## Appendix: Correlation time of a damping-free easy-plane disc with a residual in-plane barrier

### Model and question

A circular CoFeB disc serves as a stochastic free layer. The model disc has a diameter of 40 nm, a thickness of 1.5 nm and the following assumed parameters, taken as independent of temperature: saturation magnetisation $M_s$ = 10⁶ A/m, effective easy-plane magnetisation $M_\mathrm{eff}$ = 2.5 × 10⁵ A/m, $g$ = 2 and a residual in-plane barrier $E_b$ = 30 meV. All numbers below are results of this model.

The unit vector $\mathbf m$ has azimuth $\varphi$, measured from the in-plane easy axis $x$, and out-of-plane component $m_z$. With volume $V$, the energy is

$$E=\tfrac{1}{2}\mu_0M_sM_\mathrm{eff}V\,m_z^2+E_b\sin^2\varphi .$$

Define $b=E_b/k_BT$ and $\kappa=\mu_0M_sM_\mathrm{eff}V/k_BT$. Here $\kappa$ is 172 at 250 K and 107 at 400 K. The treatment keeps the leading order in $1/\kappa$ at fixed $b$, so $m_x=\cos\varphi$. Initial states follow the Boltzmann distribution. Gilbert damping is taken to zero at fixed lag, before any lag is made large.

The convention is $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_\mathrm{eff}$, with $\mathbf B_\mathrm{eff}=-(M_sV)^{-1}\partial E/\partial\mathbf m$ and $\gamma=g\mu_B/\hbar>0$. The autocorrelation is $C(t)=\langle m_x(0)m_x(t)\rangle$. Since $\langle m_x\rangle=0$ by symmetry, the correlation coefficient is $\rho(t)=C(t)/C(0)$.

**Question.** Beyond which lag does $\rho$ stay below $\varepsilon$ = 0.01, at 250 K and at 400 K?

### A wrong attempt

**This attempt is wrong, and so is its answer.**

*W1.* The barrier is comparable with $k_BT$, so thermal agitation overcomes it and $E_b$ can be dropped.

*W2.* Then $m_z$ is conserved and the azimuth advances uniformly:

$$\varphi(t)=\varphi_0+\omega t,\qquad \omega=-\gamma\mu_0M_\mathrm{eff}m_z ,$$

with $\varphi_0$ uniform on the circle.

*W3.* Equipartition gives $\langle m_z^2\rangle=1/\kappa$. Hence $\omega$ is Gaussian with standard deviation $1/t_c$, where

$$t_c=\frac1\gamma\sqrt{\frac{M_sV}{\mu_0M_\mathrm{eff}k_BT}} .$$

*W4.* Averaging over $\varphi_0$ and $\omega$ gives

$$C(t)=\tfrac{1}{2}\langle\cos\omega t\rangle=\tfrac{1}{2}e^{-t^2/2t_c^2}.$$

*W5.* The coefficient falls to $\varepsilon$ at $t_\varepsilon=t_c\sqrt{2\ln(1/\varepsilon)}$ and stays below it afterwards.

| $T$ (K) | $t_c$ (ns) | Wrong answer $t_\varepsilon$ (ns) |
|---|---|---|
| 250 | 0.237 | 0.719 |
| 400 | 0.187 | 0.569 |

### The symptom

At zero lag no dynamics enters, and $C(0)$ must equal the Boltzmann average of $\cos^2\varphi$. Writing $\sin^2\varphi=(1-\cos2\varphi)/2$ turns that average into a ratio of modified Bessel functions:

$$C(0)=\frac{1}{2}\left[1+\frac{I_1(b/2)}{I_0(b/2)}\right].$$

The stated barrier gives $b$ = 1.39 at 250 K and 0.870 at 400 K, hence $C(0)$ = 0.664 and 0.606. Step W4 gives $1/2$ at both temperatures. The attempt therefore contradicts the equilibrium distribution of its own disc before any time has passed.

### The faulty line

The fault is W1. Dropping $E_b$ requires $b\ll1$, whereas here $b$ is of order one. W2 inherits the fault twice: $\varphi_0$ is not uniform, and the in-plane torque changes $m_z$, so $\omega$ is not constant. Steps W3 and W4 are correct for $E_b=0$. The equipartition result in W3 also survives the barrier, because the Boltzmann factor separates into a function of $m_z$ and a function of $\varphi$.

### The mended derivation

**Equations of motion.** To leading order, the torque equation gives

$$\dot\varphi=-\gamma\mu_0M_\mathrm{eff}m_z,\qquad \dot m_z=\frac{\gamma E_b}{M_sV}\sin2\varphi .$$

With $s=t/t_c$ and $p=d\varphi/ds=-\sqrt\kappa\,m_z$, these become

$$\frac{d\varphi}{ds}=p,\qquad \frac{dp}{ds}=-b\sin2\varphi .$$

This is a pendulum with two wells per turn. The conserved energy in units of $k_BT$ is $e=p^2/2+b\sin^2\varphi$.

**Orbit averages.** Let $q=e/b$, and let $\overline{m_x}$ be the time average of $\cos\varphi$ along an orbit.

- For $q>1$ the azimuth rotates. Points $\varphi$ and $\varphi+\pi$ are passed at equal speed with opposite $\cos\varphi$, so $\overline{m_x}=0$.
- For $q<1$ the azimuth librates in one well. Substituting $\sin\varphi=\sqrt q\,\sin\theta$ gives

$$ds=\frac{d\theta}{\sqrt{2b}\sqrt{1-q\sin^2\theta}},\qquad \cos\varphi\,ds=\pm\frac{d\theta}{\sqrt{2b}},$$

where the sign is that of $\cos\varphi$ in the well. With $\Lambda(q)=\int_0^{\pi/2}d\theta/\sqrt{1-q\sin^2\theta}$, the period is $4\Lambda(q)/\sqrt{2b}$ and

$$\overline{m_x}=\pm\frac{\pi}{2\Lambda(q)} .$$

**Long-lag average.** The average of $C$ over lags from 0 to $\tau$ is the correlation of $m_x(0)$ with the mean of $m_x$ over that interval. As $\tau\to\infty$ this mean tends to $\overline{m_x}$, a constant of the motion, so the lag average tends to

$$C_\infty=\langle m_x\overline{m_x}\rangle=\langle\overline{m_x}^{\,2}\rangle .$$

**Thermal average.** Since $d\varphi\,dp=ds\,de$, each well contributes a phase-space area equal to the period times $de$. The partition integral is

$$Z=\int_0^{2\pi}\!d\varphi\int_{-\infty}^{\infty}\!dp\,e^{-e}=(2\pi)^{3/2}e^{-b/2}I_0(b/2).$$

The two wells together give

$$C_\infty=\frac2Z\int_0^b de\,e^{-e}\,\frac{4\Lambda}{\sqrt{2b}}\left(\frac{\pi}{2\Lambda}\right)^2 ,$$

and with $e=bq$

$$\boxed{C_\infty=\frac{\sqrt{\pi b}}{2}\,\frac{e^{b/2}}{I_0(b/2)}\int_0^1\frac{e^{-bq}}{\Lambda(q)}\,dq}$$

If $\rho$ stayed below $\varepsilon$ beyond some finite lag, its long-lag average could not exceed $\varepsilon$. That average is $\rho_\infty=C_\infty/C(0)$. Whenever $\rho_\infty>\varepsilon$, the lag asked for does not exist in the damping-free model.

### Size of the error

| $T$ (K) | $b$ | $C_\infty$ | $\rho_\infty$ | $\rho_\infty/\varepsilon$ |
|---|---|---|---|---|
| 250 | 1.39 | 0.555 | 0.836 | 83.6 |
| 400 | 0.870 | 0.440 | 0.726 | 72.6 |

Both values of $\rho_\infty$ exceed $\varepsilon$. The correct answer is therefore that no such lag exists at either temperature. The attempt promised 0.719 ns and 0.569 ns, after which the coefficient would remain below 0.01. Its lag average is instead larger than this bound by the factors in the last column. The colder disc retains more correlation, because its barrier is larger in units of $k_BT$.

The boxed result also fixes how small the barrier must be. For $b\to0$, $C(0)\to1/2$ and

$$\rho_\infty\to\sqrt{\pi b}\,J,\qquad J=\int_0^1\frac{dq}{\Lambda(q)} .$$

The retained correlation thus vanishes as the square root of the barrier, and the Gaussian law of W4 is recovered at $b=0$. To this order $\rho_\infty$ reaches $\varepsilon$ at $b_\varepsilon=\varepsilon^2/(\pi J^2)$ = 1.18 × 10⁻⁴. For the model disc this corresponds to a barrier of 0.00254 meV at 250 K and 0.00406 meV at 400 K, against the assumed 30 meV.

The full $\rho_\infty$ follows the square-root law at small $b$ and bends below it as $b$ approaches one. Both are plotted against $b$, the only parameter on which $\rho_\infty$ depends, with the threshold fixed at $\varepsilon$ = 0.01. The vertical lines mark the model disc at 250 K and 400 K, far to the right of the crossing with $\varepsilon$.

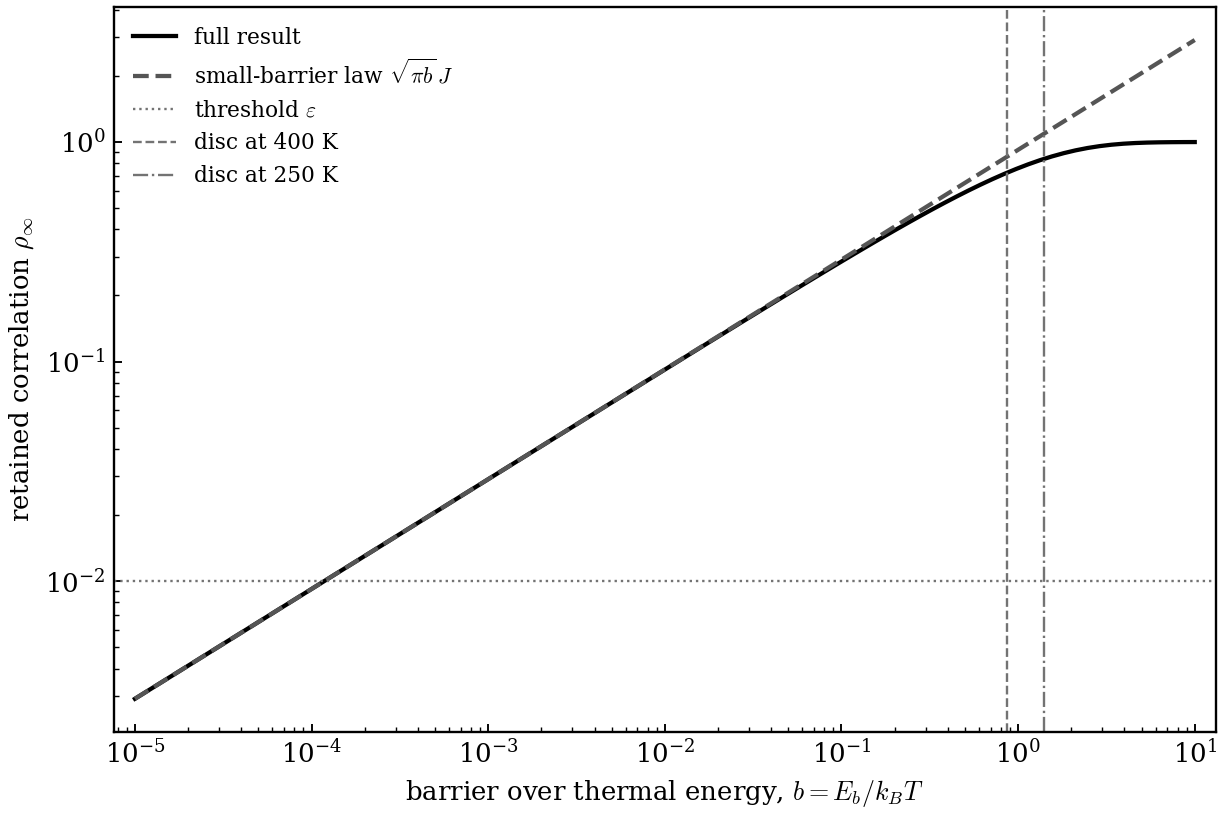

